# Minimum unloaded Q for exact predistortion of a Butterworth filter

Uniform dissipation in the resonators of a band-pass filter moves every pole of its low-pass prototype to the left by the same distance. Predistortion compensates by designing the lossless network with its poles moved to the right by that distance. The moved poles must still belong to a passive network. This requirement sets a minimum unloaded quality factor, and passivity also fixes the least flat loss that accompanies the correction.

## Premises and conventions

Signals vary as $e^{st}$, with $s=j\omega$ at real frequencies. The filter is defined by four premises.

1. It is a linear ladder of $n$ lumped resonators. Odd-numbered branches are series resonators in the line, and even-numbered branches are parallel resonators across it.
2. Every resonator is tuned to the same angular frequency $\omega_0=2\pi f_0$.
3. A series resonator contains a constant resistance $R_k$, and a parallel resonator a constant conductance $G_k$. The dissipation is uniform: $\omega_0L_k/R_k$ for the former and $\omega_0C_k/G_k$ for the latter all equal one unloaded quality factor $Q_u$.
4. The source resistance is $R_0$ and the load resistance is $r_LR_0$. The designer is free to choose $r_L>0$ and the impedance level of each resonator.

The prototype variable $p$ and the prototype frequency $\Omega$ are defined by

$$p=\frac1F\left(\frac{s}{\omega_0}+\frac{\omega_0}{s}\right),\qquad p=j\Omega,\quad \Omega=\frac1F\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right).\tag{1}$$

Solving for the positive frequency gives

$$\omega(\Omega)=\omega_0\left[\sqrt{1+\tfrac14F^2\Omega^2}+\tfrac12F\Omega\right].\tag{2}$$

Hence $\omega(1)-\omega(-1)=F\omega_0$, so $F$ is the fractional bandwidth between the points $\Omega=\pm1$.

The transmission coefficient $T$ is normalised so that $|T|^2$ is the load power divided by the power available from the source. The attenuation is $-20\log_{10}|T|$ in decibels. Predistortion is called *exact* if the filter, with its losses present, satisfies

$$|T(j\Omega)|^2=\frac{K^2}{1+\Omega^{2n}}\tag{3}$$

at every real $\Omega$, for some constant $K>0$. With this convention $F$ is the half-power bandwidth, measured from the transmission at the band centre.

## Dissipation as a shift of the variable

Describe the impedance level of a series resonator by a positive number $g_k$, through $L_k=g_kR_0/(F\omega_0)$. Premises 2 and 3 give $C_k=1/(\omega_0^2L_k)$ and $R_k=\omega_0L_k/Q_u$. The impedance of the branch is therefore

$$sL_k+\frac1{sC_k}+R_k=\frac{g_kR_0}{F}\left(\frac{s}{\omega_0}+\frac{\omega_0}{s}+\frac1{Q_u}\right)=g_kR_0\,(p+\delta),$$

where

$$\delta=\frac1{FQ_u}.\tag{4}$$

For a parallel resonator put $C_k=g_k/(F\omega_0R_0)$. The same steps, with impedance and admittance exchanged, give the admittance $g_k(p+\delta)/R_0$.

Frequency and dissipation thus enter every branch through the single variable

$$q=p+\delta .$$

The terminations depend on neither. If $T_0(p)$ is the transmission of the ladder with its losses removed, the transmission with losses is

$$T(p)=T_0(p+\delta).\tag{5}$$

A pole of $T_0$ at $q_k$ becomes a pole of $T$ at $q_k-\delta$. No narrow-band approximation has entered this result.

## What a passive ladder permits

Let $x_k$ be $R_0$ times the current in branch $k$ for odd $k$, and the voltage across branch $k$ for even $k$. Let $v$ be the source voltage. Kirchhoff's voltage law for the series branches and his current law for the parallel branches then take one form:

$$g_kq\,x_k=x_{k-1}-x_{k+1},\qquad k=1,\dots,n.\tag{6}$$

The terminations supply the end conditions

$$x_0=v-x_1,\qquad x_{n+1}=\lambda x_n,$$

with $\lambda=r_L$ for odd $n$ and $\lambda=1/r_L$ for even $n$. For peak amplitudes the load power is $\lambda|x_n|^2/(2R_0)$ and the available power is $|v|^2/(8R_0)$. We may therefore take $T_0=2\sqrt\lambda\,x_n/v$.

Start at the load and apply (6) in the form $x_{k-1}=g_kq\,x_k+x_{k+1}$. Each step raises the degree in $q$ by one and multiplies the leading coefficient by $g_k$. Consequently $v/x_n$ is a real polynomial of degree $n$ with leading coefficient $g_1g_2\cdots g_n$, and

$$T_0(q)=\frac{K}{D(q)},\qquad K=\frac{2\sqrt\lambda}{g_1g_2\cdots g_n},\tag{7}$$

where $D$ is real, monic (its leading coefficient is 1) and of degree $n$.

Now multiply (6) by $x_k^*$ and sum over $k$. The interior terms on the right pair off as $x_{k+1}^*x_k-x_k^*x_{k+1}$, and each pair is purely imaginary. Taking the real part and inserting the end conditions leaves

$$(\operatorname{Re}q)\sum_{k=1}^n g_k|x_k|^2=\operatorname{Re}(x_1^*v)-|x_1|^2-\lambda|x_n|^2.\tag{8}$$

This balance imposes two restrictions.

**Position of the poles.** At a zero of $D$, equations (6) have a solution with $v=0$ and $x_n\neq0$. The right side of (8) is then strictly negative, while the sum on the left is positive. Every zero $q_k$ of $D$ therefore obeys

$$\operatorname{Re}q_k<0.\tag{9}$$

**Size of the transmission.** The normalised input impedance is $Z=x_0/x_1$, and the reflection coefficient is $\rho_0=(Z-1)/(Z+1)=1-2x_1/v$. Completing the square gives $\operatorname{Re}(x_1^*v)-|x_1|^2=\tfrac14|v|^2(1-|\rho_0|^2)$, so (8) becomes

$$|T_0|^2+|\rho_0|^2+\frac{4\operatorname{Re}q}{|v|^2}\sum_{k=1}^n g_k|x_k|^2=1.\tag{10}$$

At $q=j\Omega+\delta$ the three terms are the transmitted, reflected and dissipated fractions of the available power. At $q=j\Omega$ the third term vanishes, and $|T_0|\le1$. By (7),

$$K\le|D(j\Omega)|\quad\text{for all real }\Omega.\tag{11}$$

## The necessary condition

The denominator in (3) is the value at $p=j\Omega$ of the polynomial $1+(-p^2)^n$. Its zeros in the left half-plane are

$$p_k=je^{j\theta_k}=-\sin\theta_k+j\cos\theta_k,\qquad\theta_k=\frac{(2k-1)\pi}{2n},\quad k=1,\dots,n,\tag{12}$$

since $(-p_k^2)^n=e^{2jn\theta_k}=-1$ and $\sin\theta_k>0$. The other $n$ zeros are the points $-p_k$. The Butterworth polynomial $B(p)=\prod_k(p-p_k)$ therefore satisfies

$$B(p)B(-p)=1+(-p^2)^n,\qquad|B(j\Omega)|^2=1+\Omega^{2n}.$$

By (5) and (7), the filter with losses has $T(p)=K/D(p+\delta)$. Suppose that it satisfies (3). Because $D$ is monic, the limit of large $\Omega$ shows that the constants $K$ in (3) and (7) are the same. Two polynomials that agree on the whole imaginary axis are identical, so

$$D(p+\delta)\,D(-p+\delta)=B(p)B(-p).$$

By (9), the $n$ zeros of $D(p+\delta)$ lie in the left half-plane. They must then be the $n$ left-half-plane zeros of the right side, which are the $p_k$. Hence

$$D(q)=B(q-\delta),\qquad q_k=p_k+\delta,\qquad T(p)=\frac{K}{B(p)}.\tag{13}$$

Shifting the prototype poles to the right by $\delta$ is thus the only way for this ladder to meet (3). The last equality shows that the shift restores the Butterworth phase, and with it the group delay, together with the magnitude.

Condition (9) now reads $\delta<\sin\theta_k$ for every $k$. The angles run from $\pi/(2n)$ to $\pi-\pi/(2n)$, so the smallest sine belongs to $k=1$ and $k=n$, the poles nearest the imaginary axis. The condition reduces to $\delta<\sin[\pi/(2n)]$, or by (4)

$$\boxed{\,Q_u>Q_{\min}=\frac{1}{F\sin\dfrac{\pi}{2n}}\,}\tag{14}$$

The inequality is strict: at $Q_u=Q_{\min}$ the zero $q_1$ lies on the imaginary axis, which (9) excludes. Since $\sin\theta<\theta$ for positive $\theta$, $Q_{\min}$ exceeds $2n/(\pi F)$, and the ratio of the two tends to 1 as $n$ grows.

## The condition is sufficient

Let (14) hold. Then $D(q)=B(q-\delta)$ has all its zeros in the open left half-plane. The function $|D(j\Omega)|$ is continuous, positive and unbounded at large $|\Omega|$, so it has a positive minimum $K_{\max}$, given by

$$K_{\max}^2=\min_\Omega\prod_{k=1}^n\left[(\sin\theta_k-\delta)^2+(\Omega-\cos\theta_k)^2\right].\tag{15}$$

Choose any $K$ with $0<K\le K_{\max}$. The real even polynomial $D(q)D(-q)-K^2$ is non-negative on the imaginary axis. By the spectral factorisation theorem there is a real monic polynomial $N$ of degree $n$ with

$$N(q)N(-q)=D(q)D(-q)-K^2.\tag{16}$$

The function $\rho_0=N/D$ is analytic in the right half-plane and has modulus at most 1 on the imaginary axis. The impedance $Z=(1+\rho_0)/(1-\rho_0)$ is therefore positive real.

Darlington's theorem states that a rational positive-real impedance is the input impedance of a lossless two-port terminated in a resistor. When all the transmission zeros lie at infinity, as they do for $1-|\rho_0|^2=K^2/|D|^2$, the two-port is a ladder. Its positive elements follow from the continued fraction

$$Z(q)=\frac{D+N}{D-N}=g_1q+\cfrac{1}{g_2q+\cfrac{1}{\ddots+\cfrac{1}{g_nq+\lambda}}},\tag{17}$$

which is (6) rewritten for the ratios $x_{k-1}/x_k$. Building this ladder from resonators of quality factor $Q_u$ replaces $q$ by $p+\delta$ and gives

$$T(p)=\frac{K}{B(p)},\qquad\rho(p)=\frac{N(p+\delta)}{B(p)}.\tag{18}$$

Under premises 1 to 4, condition (14) is therefore both necessary and sufficient for exact predistortion.

## The flat loss

By (11), no such ladder can have $K>K_{\max}$. The best attenuation attainable with the Butterworth shape is

$$A(\Omega)=A_0+10\log_{10}\left(1+\Omega^{2n}\right),\qquad A_0=-20\log_{10}K_{\max}.\tag{19}$$

The term $A_0$ is independent of frequency and is called the flat loss.

For $\delta=0$ the product in (15) is $1+\Omega^{2n}$, so $K_{\max}=1$ and $A_0=0$. As $\delta$ increases towards $\sin\theta_1$, every factor of the product decreases strictly at each fixed $\Omega$, and so does the minimum. The flat loss is therefore positive for every finite $Q_u>Q_{\min}$, and it rises as $Q_u$ falls.

To bound it, evaluate the product at $\Omega=\cos\theta_1$, where it is at least as large as its minimum. The factor with $k=1$ is $(\sin\theta_1-\delta)^2$. This is its value for $\delta=0$ multiplied by $(1-Q_{\min}/Q_u)^2$, because $\delta/\sin\theta_1=Q_{\min}/Q_u$. No other factor exceeds its value for $\delta=0$. Hence

$$K_{\max}\le\left(1-\frac{Q_{\min}}{Q_u}\right)\sqrt{1+\cos^{2n}\theta_1},$$

$$A_0\ge-20\log_{10}\left(1-\frac{Q_{\min}}{Q_u}\right)-10\log_{10}\left(1+\cos^{2n}\theta_1\right).\tag{20}$$

The flat loss grows without limit as $Q_u$ approaches $Q_{\min}$ from above. A finite limit on the loss consequently demands a finite margin above the threshold (14).

## Numerical illustration

Consider a sixth-order ceramic resonator filter with $f_0$ = 2 GHz and $F$ = 0.02, so that the half-power bandwidth is 40 MHz. Each ceramic resonator is modelled as one lumped resonator obeying premises 1 to 4. With $\sin(\pi/12)$ = 0.2588, equation (14) gives

$Q_{\min}$ = 193.2.

Take an assumed unloaded quality factor $Q_u$ = 500. The results that follow belong to this model and not to a particular ceramic. The shift is $\delta$ = 0.100, and the three pole pairs move as follows.

| $k$ | $\operatorname{Re}p_k$ | $\operatorname{Re}q_k$ | Imaginary part |
|---|---|---|---|
| 1, 6 | -0.2588 | -0.1588 | ±0.9659 |
| 2, 5 | -0.7071 | -0.6071 | ±0.7071 |
| 3, 4 | -0.9659 | -0.8659 | ±0.2588 |

The product in (15) is a monic polynomial of degree six in $u=\Omega^2$. Its coefficients of $u^5$ down to $u$ are −0.713, −0.0214, −0.0617, −0.0731 and −0.129. All five are negative, so by Descartes' rule of signs the derivative has a single positive zero, which is the minimum. It lies at $\Omega_m$ = 0.8806 and gives $K_{\max}$ = 0.5471. The flat loss is $A_0$ = 5.24 dB, above the lower bound of 2.04 dB from (20).

With $K=K_{\max}$, the right side of (16) has double zeros at $q=\pm j\Omega_m$, so

$$N(q)=(q^2+\Omega_m^2)(q^4+c_1q^3+c_2q^2+c_3q+c_4).$$

Choosing the quartic with its zeros in the left half-plane gives $c_1$ = 2.680, $c_2$ = 3.173, $c_3$ = 1.946 and $c_4$ = 0.5204. The continued fraction (17) then yields the ladder.

| $g_1$ | $g_2$ | $g_3$ | $g_4$ | $g_5$ | $g_6$ | $r_L$ |
|---|---|---|---|---|---|---|
| 3.428 | 0.5469 | 7.673 | 0.3903 | 3.832 | 0.08582 | 3.921 |

The next table compares three attenuations. The first is that of the lossless Butterworth filter, $T=1/B(p)$. The second is that of the same design built uncorrected from the lossy resonators, $T=1/B(p+\delta)$. The third is computed from the predistorted ladder above with its losses included.

| $\Omega$ | Frequency (MHz) | Lossless (dB) | Uncorrected (dB) | Predistorted (dB) |
|---|---|---|---|---|
| 0 | 2000.00 | 0 | 3.352 | 5.238 |
| 1/2 | 2010.02 | 0.001 | 3.725 | 5.239 |
| 3/4 | 2015.06 | 0.135 | 4.621 | 5.374 |
| 1 | 2020.10 | 3.010 | 7.962 | 8.249 |
| 3/2 | 2030.22 | 21.164 | 23.134 | 26.403 |

From the centre to the band edge the uncorrected response falls by 4.61 dB instead of 3.01 dB. The predistorted attenuation differs from the lossless one by the same $A_0$ in every row, as (19) requires.

At the band centre, (10) and (18) show that the predistorted filter transmits 29.9 percent of the available power, reflects 34.7 percent and dissipates 35.4 percent. With $Q_u$ equal to 2.59 times the minimum, restoring the Butterworth shape costs 1.89 dB more mid-band attenuation than the uncorrected filter has.

The attenuation at the band centre is plotted against $Q_u$ for $n=6$ and $F$ = 0.02, for the predistorted and the uncorrected filter, together with the lower bound (20), which is informative only where it is positive. At large $Q_u$ the flat loss $A_0$ lies only a little above the uncorrected attenuation, so the correction costs little. As $Q_u$ falls towards $Q_{\min}$ = 193.2, just beyond the left edge of the plot, $A_0$ and its bound rise without limit, while the uncorrected attenuation stays finite.

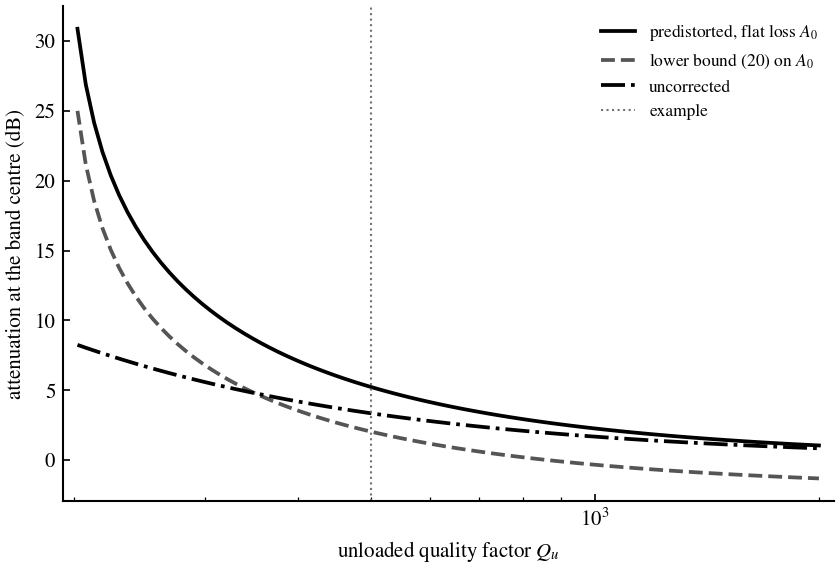

